## Material collection and edge uniformity for a coaxial disc

A flat disc that faces a small source receives its thickest film at the centre. Enlarging the disc, or moving it closer, captures more of the emitted material and makes the edge thinner relative to the centre. For a source with a cosine-power emission law, the two effects are linked by a relation that contains neither the disc radius nor the distance.

### Premises and conventions

1. The source is small enough to be treated as a point. It emits a total mass $M$ into the forward half-space, $0\le\theta<\pi/2$, where $\theta$ is measured from the source axis.
2. The mass emitted per unit solid angle is proportional to $\cos^n\theta$, with a constant exponent $n\ge 0$. The exponent thus refers to emission per solid angle, not to the thickness profile on a plane.
3. The emitted atoms travel in straight lines without collisions. Every atom that reaches the disc stays where it lands.
4. The disc is flat and stationary, has radius $a$, and is centred on the source axis and perpendicular to it. Its distance from the source is $h$.
5. The film has a uniform density $\rho$, and its thickness is small enough compared with $h$ that the geometry stays fixed during deposition.

Let $t(r)$ be the film thickness at distance $r$ from the disc centre. The edge-to-centre ratio and the edge loss are defined by

$$
u=\frac{t(a)}{t(0)},\qquad d=1-u .
$$

The collected fraction $f$ is the mass on the disc divided by $M$.

### Normalising the emission

Write the mass emitted per unit solid angle as $C\cos^n\theta$. A ring of directions between $\theta$ and $\theta+d\theta$ has solid angle $2\pi\sin\theta\,d\theta$. The total mass is therefore

$$
M=2\pi C\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta=\frac{2\pi C}{n+1},
$$

where the substitution $c=\cos\theta$ turns the integral into $\int_0^1c^n\,dc$. Hence

$$
\frac{dM}{d\Omega}=\frac{(n+1)M}{2\pi}\cos^n\theta .
$$

### Thickness on the disc

A point at radius $r$ lies at distance $s=\sqrt{h^2+r^2}$ from the source and is seen at an angle given by $\cos\theta=h/s$. Since the disc normal is parallel to the source axis, the arriving atoms make the same angle $\theta$ with the disc normal. An area element $dA$ of the disc then subtends the solid angle

$$
d\Omega=\frac{\cos\theta}{s^2}\,dA .
$$

The deposited mass per unit area is $\rho t$, so

$$
\rho\,t(r)=\frac{dM}{d\Omega}\,\frac{d\Omega}{dA}
=\frac{(n+1)M}{2\pi}\,\frac{\cos^{n+1}\theta}{s^2}
=\frac{(n+1)M}{2\pi}\,\frac{h^{n+1}}{(h^2+r^2)^{(n+3)/2}} .
$$

At the centre this becomes $\rho\,t(0)=(n+1)M/(2\pi h^2)$. Division gives the profile

$$
\frac{t(r)}{t(0)}=\left(\frac{h}{\sqrt{h^2+r^2}}\right)^{n+3}.
$$

Let $\theta_a$ be the angle at which the source sees the disc edge, so that $\cos\theta_a=h/\sqrt{h^2+a^2}$. Then

$$
u=\cos^{n+3}\theta_a .
$$

Of the exponent $n+3$, the emission law supplies $n$, the tilt of the receiving surface supplies 1, and the inverse-square distance supplies 2.

### Collected fraction

The mass on the disc is the integral of $\rho t$ over rings of area $2\pi r\,dr$:

$$
f=\frac{1}{M}\int_0^a\rho\,t(r)\,2\pi r\,dr
=(n+1)h^{n+1}\int_0^a\frac{r\,dr}{(h^2+r^2)^{(n+3)/2}} .
$$

With $s^2=h^2+r^2$ we have $r\,dr=s\,ds$, and therefore

$$
f=(n+1)h^{n+1}\int_h^{\sqrt{h^2+a^2}}s^{-(n+2)}\,ds
=1-\left(\frac{h}{\sqrt{h^2+a^2}}\right)^{n+1}
=1-\cos^{n+1}\theta_a .
$$

The exponent here is $n+1$, because the total mass depends on the solid angle captured and not on how the mass is spread over the disc.

### Eliminating the geometry

From the edge condition, $\cos\theta_a=u^{1/(n+3)}$. Substitution into the collected fraction gives

$$
\boxed{f=1-u^{p},\qquad p=\frac{n+1}{n+3}}
$$

The radius and the distance enter both $u$ and $f$ through the ratio $a/h$ alone. Once $u$ and $n$ are specified, this ratio is fixed:

$$
\frac{a}{h}=\tan\theta_a=\sqrt{u^{-2/(n+3)}-1}.
$$

Scaling $a$ and $h$ by the same factor therefore changes neither the uniformity nor the collected fraction. Conversely, a required collected fraction determines the edge-to-centre ratio,

$$
u=(1-f)^{(n+3)/(n+1)} .
$$

### Small edge loss

Put $u=1-d$ with $0<d<1$. The Taylor expansion about $d=0$ is

$$
f=1-(1-d)^p=p\,d+\frac{p(1-p)}{2}\,d^2+O(d^3).
$$

Since $1-p=2/(n+3)$, this can be written as

$$
f=\frac{n+1}{n+3}\,d\left[1+\frac{d}{n+3}+O(d^2)\right].
$$

The leading term is the small-loss rule

$$
f\simeq\frac{n+1}{n+3}\,d .
$$

Its error can be bounded without truncating a series. The mean value theorem, applied to $x^p$ between $1-d$ and $1$, states that

$$
f=p\,d\,\xi^{\,p-1}\quad\text{for some }\xi\text{ with }1-d<\xi<1 .
$$

The exponent $p-1=-2/(n+3)$ is negative, so $\xi^{\,p-1}$ lies between its values at the two ends of the interval:

$$
p\,d<f<p\,d\,(1-d)^{-2/(n+3)} .
$$

The small-loss rule thus underestimates the collected fraction, and the ratio of the two bounds tends to 1 as $d\to0$.

### Effect of the emission exponent

For $n\ge0$ the exponent satisfies $0<p<1$. Because $0<u<1$, it follows that $u^p>u$, and hence

$$
f<1-u=d .
$$

Under the stated premises, the fraction of the emitted material collected by the disc is smaller than the fractional edge loss, whatever the value of $n$.

The dependence on $n$ at fixed edge loss follows from

$$
\frac{dp}{dn}=\frac{2}{(n+3)^2}>0 .
$$

A larger $n$ raises $p$, lowers $u^p$ and so raises $f$. At the same time $u^{-2/(n+3)}$ decreases, so $a/h$ decreases. For a disc of given radius and a given edge loss, a more forward-directed source must therefore stand farther away, yet the disc collects a larger share of its emission.

The collected fraction $f$ is plotted against the edge loss $d$ for the fixed exponents $n=0$, $n=1$ and $n=3$, together with the line $f=d$. Each curve rises with the permitted edge loss, and a larger $n$ brings it closer to the line, but all three stay below it.

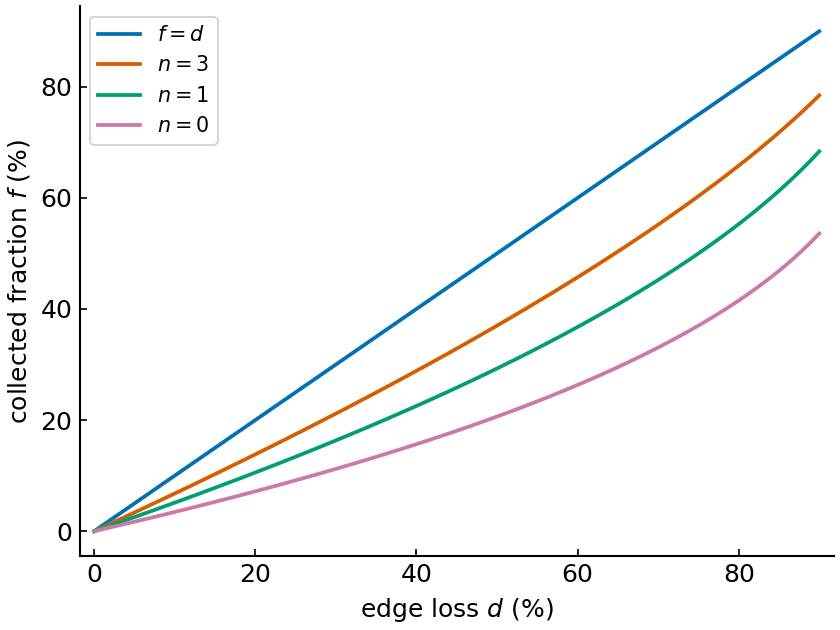

### Numerical illustration: a platinum electrode film

Consider a platinum electrode film deposited on a disc of radius 100 mm, with a permitted edge loss of 2 percent. The source is modelled with an assumed emission exponent $n=3$. The film density cancels from both $u$ and $f$, so no material constant of platinum is needed.

The edge-to-centre ratio is $u=0.98$, and the exponent in the trade-off relation is $p=(n+1)/(n+3)=2/3$. The collected fraction is

$$
f=1-u^{2/3}=0.01338,
$$

or 1.338 percent of the emitted platinum. The small-loss rule gives 1.333 percent, and the upper bound derived above is 1.342 percent.

The required source distance is

$$
h=\frac{a}{\sqrt{u^{-1/3}-1}}=1.22\ \text{m}.
$$

For each gram of platinum deposited on the disc, the source must emit $1/f$ grams, which is 74.7 g. These values belong to the model with the assumed exponent. Within it, changing the disc radius at the same edge loss changes $h$ in proportion and leaves the collected fraction at 1.338 percent.